\section*{Electrical area of a narrow Al line from the temperature coefficient of its resistance}

\subsection*{Data}

I want the metal area $A$ and the resistivity $\rho$ of a line from resistance readings, without an image of its cross-section. The line is Al, with length $L=1$~mm, drawn width $w=200$~nm and drawn thickness $h=150$~nm. I do not assume that the metal fills the drawn area $wh$. The dimensions, the readings and their errors are made for the exercise.

The four-terminal resistance is read at the five temperatures $T_i=T_0+t_i$, where $t_i=(i-3)\Delta T$, $T_0=300$~K and $\Delta T=10$~K:

\begin{center}
\begin{tabular}{lccccc}
$T_i$ (K) & $280$ & $290$ & $300$ & $310$ & $320$ \\
$R_i$ ($\Omega$) & $1240.6$ & $1282.5$ & $1325.9$ & $1368.3$ & $1409.8$
\end{tabular}
\end{center}

Each point has independent standard errors $\sigma_R=0.3\ \Omega$ and $\sigma_T=0.1$~K. Three calibration errors are common to all points. The stated length is $1+\lambda$ times the true one, the indicated resistance is $1+g$ times the true one, and the indicated $T-T_0$ is $1+\gamma$ times the true one. I take $\lambda$, $g$ and $\gamma$ to have zero mean and standard deviations of $0.1$\%, $0.1$\% and $0.5$\%.

\subsection*{Model and inversion}

My premises are these. The line is uniform along its length, the metal carries all the current, and the current does not heat it. Thermal expansion is neglected. Matthiessen's rule holds in the form $\rho(T)=\rho_b(T)+\rho_0$, where $\rho_b$ is the phonon resistivity of the bulk metal and $\rho_0$ is a temperature-independent contribution of surfaces, grain boundaries and impurities. Then
\begin{equation}
R(T)=\frac{L}{A}\left[\rho_b(T)+\rho_0\right].
\label{eq:model}
\end{equation}
Differentiation removes $\rho_0$ and leaves $dR/dT=(L/A)\,d\rho_b/dT$. Solving for $A$ and inserting it in $\rho=RA/L$, I get
\begin{equation}
A=L\,\frac{d\rho_b/dT}{dR/dT},\qquad
\rho=R\,\frac{d\rho_b/dT}{dR/dT}.
\label{eq:inv}
\end{equation}
The shape of the cross-section enters neither expression, and the length drops out of the second.

For the bulk metal I assume the Bloch--Gr\"uneisen law,
\begin{equation}
\rho_b(T)=\rho_*\left(\frac{T}{T_0}\right)^{5}\frac{J(\Theta/T)}{J(\Theta/T_0)},\qquad
J(x)=\int_0^x\frac{z^5\,dz}{4\sinh^2(z/2)}.
\label{eq:bg}
\end{equation}
I set $\Theta$ equal to the Debye temperature of Al, $428$~K (compiled value, Wikipedia), and hold it fixed. The amplitude $\rho_*=2.7 \times 10^{-8}\ \Omega\,\mathrm{m}$ is an assumed parameter, so the inferred area and resistivity belong to this model metal. I let $\rho_*$ be $1+\eta$ times the true amplitude, with an assumed standard deviation of $2$\% for $\eta$. With $x=\Theta/T$ and $dx/dT=-x/T$,
\begin{equation}
\frac{d\rho_b}{dT}=\frac{\rho_b}{T}\left[5-\frac{x^6}{4\sinh^2(x/2)\,J(x)}\right],
\label{eq:tangent}
\end{equation}
which at $T_0$ is $1.096 \times 10^{-10}\ \Omega\,\mathrm{m/K}$.

\subsection*{Estimates from the five points}

The least-squares slope of $R$ against $T$ is
\begin{equation}
b=\sum_i c_iR_i=\frac{2(R_5-R_1)+(R_4-R_2)}{10\,\Delta T},\qquad
c_i=\frac{t_i}{S},\qquad S=\sum_i t_i^2=10\,\Delta T^2 .
\label{eq:slope}
\end{equation}
I apply the same weights to the bulk law, $s=\sum_i c_i\rho_b(T_i)$, and mark averages over the five temperatures by a bar. Because $\sum_i c_i=0$, Eq.~\eqref{eq:model} gives $b=(L/A)s$ and $\bar R=(L/A)(\bar\rho_b+\rho_0)$, whatever the curvature of $\rho_b(T)$. The discrete form of Eq.~\eqref{eq:inv} is therefore
\begin{equation}
A=\frac{Ls}{b},\qquad
\bar\rho=\frac{\bar R\,s}{b},\qquad
\rho_0=\bar\rho-\bar\rho_b .
\label{eq:est}
\end{equation}
The readings give $b=4.242\ \Omega/\mathrm{K}$ and $\bar R=1325.4\ \Omega$. The bulk law gives $\bar\rho_b=2.70 \times 10^{-8}\ \Omega\,\mathrm{m}$ and $s=1.096 \times 10^{-10}\ \Omega\,\mathrm{m/K}$, which is within one part in a thousand of the tangent, Eq.~\eqref{eq:tangent}. Hence
\begin{equation}
\begin{aligned}
A&=2.58 \times 10^{4}\ \mathrm{nm}^2,\\
\bar\rho&=3.42 \times 10^{-8}\ \Omega\,\mathrm{m},\\
\rho_0&=7.25 \times 10^{-9}\ \Omega\,\mathrm{m}.
\end{aligned}
\label{eq:result}
\end{equation}
The metal occupies $86$\% of the drawn area, equivalent to a thickness $A/w=129$~nm at the drawn width. Had I used $wh$ as the area, I would have found $\bar Rwh/L-\bar\rho_b=1.28 \times 10^{-8}\ \Omega\,\mathrm{m}$, which is $1.8$ times $\rho_0$: missing metal would have been counted as extra scattering.

The resistance is plotted against temperature, with the five readings and Eq.~\eqref{eq:model} for the inferred and the drawn area, using the same bulk law and, in each case, the $\rho_0$ that reproduces $\bar R$. The curve for the inferred area follows the readings, whereas the drawn area gives a slope of only $3.65\ \Omega/\mathrm{K}$ against the measured $4.24\ \Omega/\mathrm{K}$. No choice of $\rho_0$ removes this mismatch, because $\rho_0$ shifts a curve without tilting it.

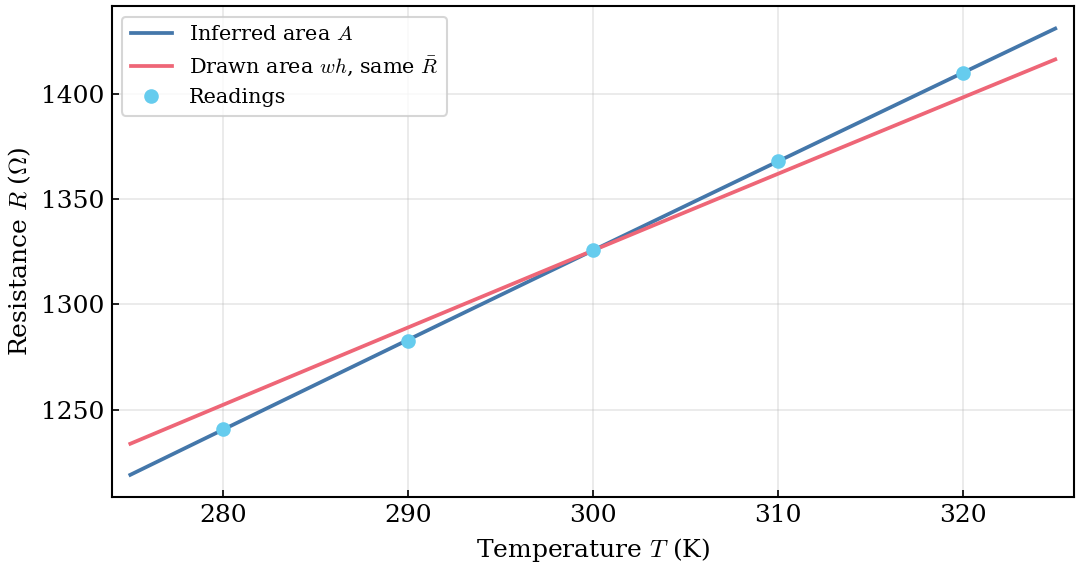

\subsection*{How the errors carry through}

I work to first order in the errors and, from here on, treat $R$ as linear in $T$ over the interval when propagating them. A temperature error then acts as a resistance error $b$ times as large, so each point has the variance
\begin{equation}
\sigma^2=\sigma_R^2+b^2\sigma_T^2 ,
\end{equation}
with $\sigma=0.52\ \Omega$. The squared residuals of the readings from Eq.~\eqref{eq:model}, summed and divided by $\sigma^2$, give $\chi^2=2.6$ for five points and two parameters.

Both $b$ and $\bar R$ are linear in the readings, so
\begin{equation}
\operatorname{var}b=\sigma^2\sum_i c_i^2=\frac{\sigma^2}{S},\qquad
\operatorname{var}\bar R=\frac{\sigma^2}{5},\qquad
\operatorname{cov}(b,\bar R)=\frac{\sigma^2}{5}\sum_i c_i=0 .
\label{eq:var}
\end{equation}
The relative standard errors are $0.39$\% for the slope and $0.018$\% for the mean, so the slope dominates the scatter of $\bar\rho$.

The ohmmeter gain multiplies both $b$ and $\bar R$ by $1+g$. The thermometer scale divides $b$ by $1+\gamma$ and leaves $\bar R$ unchanged. The amplitude error multiplies both $s$ and $\bar\rho_b$ by $1+\eta$. Writing $\delta b$ and $\delta\bar R$ for the random errors, I differentiate Eq.~\eqref{eq:est} and obtain
\begin{equation}
\begin{aligned}
\frac{\delta A}{A}&=\eta+\gamma+\lambda-g-\frac{\delta b}{b},\\
\frac{\delta\bar\rho}{\bar\rho}&=\eta+\gamma+\frac{\delta\bar R}{\bar R}-\frac{\delta b}{b},\\
\frac{\delta\rho_0}{\rho_0}&=\eta+\frac{\bar\rho}{\rho_0}\left(\gamma+\frac{\delta\bar R}{\bar R}-\frac{\delta b}{b}\right).
\end{aligned}
\label{eq:prop}
\end{equation}
Length and ohmmeter gain cancel from both resistivities. The subtraction that yields $\rho_0$ magnifies the scatter and the thermometer error by $\bar\rho/\rho_0=4.72$. It does not magnify $\eta$, which scales both terms of the difference alike. I take the sources to be independent and add them in quadrature. The relative standard uncertainties, in percent, are:

\begin{center}
\begin{tabular}{lccc}
Source & $A$ & $\bar\rho$ & $\rho_0$ \\
\hline
Scatter of the points & $0.39$ & $0.39$ & $1.83$ \\
Bulk amplitude $\eta$ & $2.00$ & $2.00$ & $2.00$ \\
Thermometer scale $\gamma$ & $0.50$ & $0.50$ & $2.36$ \\
Ohmmeter gain $g$ & $0.10$ & 0 & 0 \\
Length $\lambda$ & $0.10$ & 0 & 0 \\
\hline
Total & $2.10$ & $2.10$ & $3.60$
\end{tabular}
\end{center}

The bulk amplitude is the largest term for $A$ and $\bar\rho$, and the thermometer scale is the largest for $\rho_0$. Both are common to all points, so repeating the readings reduces neither.

\subsection*{Bias from the premises}

I now relax three premises, one at a time, and label as apparent (subscript ``app'') what Eq.~\eqref{eq:inv} returns.

\emph{Expansion.} Let the line expand freely and isotropically with linear coefficient $\alpha$, with resistivities referred to the actual dimensions at each temperature. Then $L/A$ varies as $1/[1+\alpha(T-T_0)]$, and at $T_0$
\begin{equation}
\frac{1}{R}\frac{dR}{dT}=\frac{1}{\rho}\frac{d\rho_b}{dT}-\alpha
\quad\Longrightarrow\quad
\frac{A_{\mathrm{app}}}{A}=\frac{\rho_{\mathrm{app}}}{\rho}=1+\frac{\alpha R}{dR/dT}.
\label{eq:exp}
\end{equation}
I use at $T_0$ the compiled value for Al at room temperature, $\alpha=23.1$~ppm/K (Kaye and Laby Online). The excess $\alpha\bar R/b$ is $0.72$\%, larger than the scatter of $A$ and smaller than its total uncertainty. Removing it from $\bar\rho$ lowers $\rho_0$ by $3.4$\%.

\emph{A conducting liner.} Let a temperature-independent resistance $R_\ell$ lie in parallel with the metal resistance $R_m$, so that $1/R=1/R_m+1/R_\ell$. The liner carries the fraction $f=R/R_\ell$ of the current. Then $R=(1-f)R_m$ and $dR/dT=(1-f)^2\,dR_m/dT$, which gives
\begin{equation}
\frac{A_{\mathrm{app}}}{A}=\frac{1}{(1-f)^2},\qquad
\frac{\rho_{\mathrm{app}}}{\rho}=\frac{1}{1-f}.
\label{eq:liner}
\end{equation}
For an assumed $R_\ell=5.0 \times 10^{5}\ \Omega$, the apparent area is too large by $0.53$\% and the apparent resistivity by $0.27$\%.

\emph{A departure from Matthiessen's rule.} Let the extra resistivity contain a part $\kappa\rho_b(T)$ with constant $\kappa>-1$. Then
\begin{equation}
R=\frac{L}{A}\left[(1+\kappa)\rho_b+\rho_0\right]
=\frac{L}{A/(1+\kappa)}\left[\rho_b+\frac{\rho_0}{1+\kappa}\right].
\label{eq:kappa}
\end{equation}
This is Eq.~\eqref{eq:model} with rescaled parameters, so $A_{\mathrm{app}}=A/(1+\kappa)$ and $\rho_{\mathrm{app}}=\rho/(1+\kappa)$. Every such $\kappa$ fits the readings with the same $\chi^2$, and the quality of the fit cannot test the premise $\kappa=0$. What the five readings determine is $A/(1+\kappa)$. To first order, the area in Eq.~\eqref{eq:result} is biased by less than its standard uncertainty provided that $|\kappa|$ is below $2.1$\%.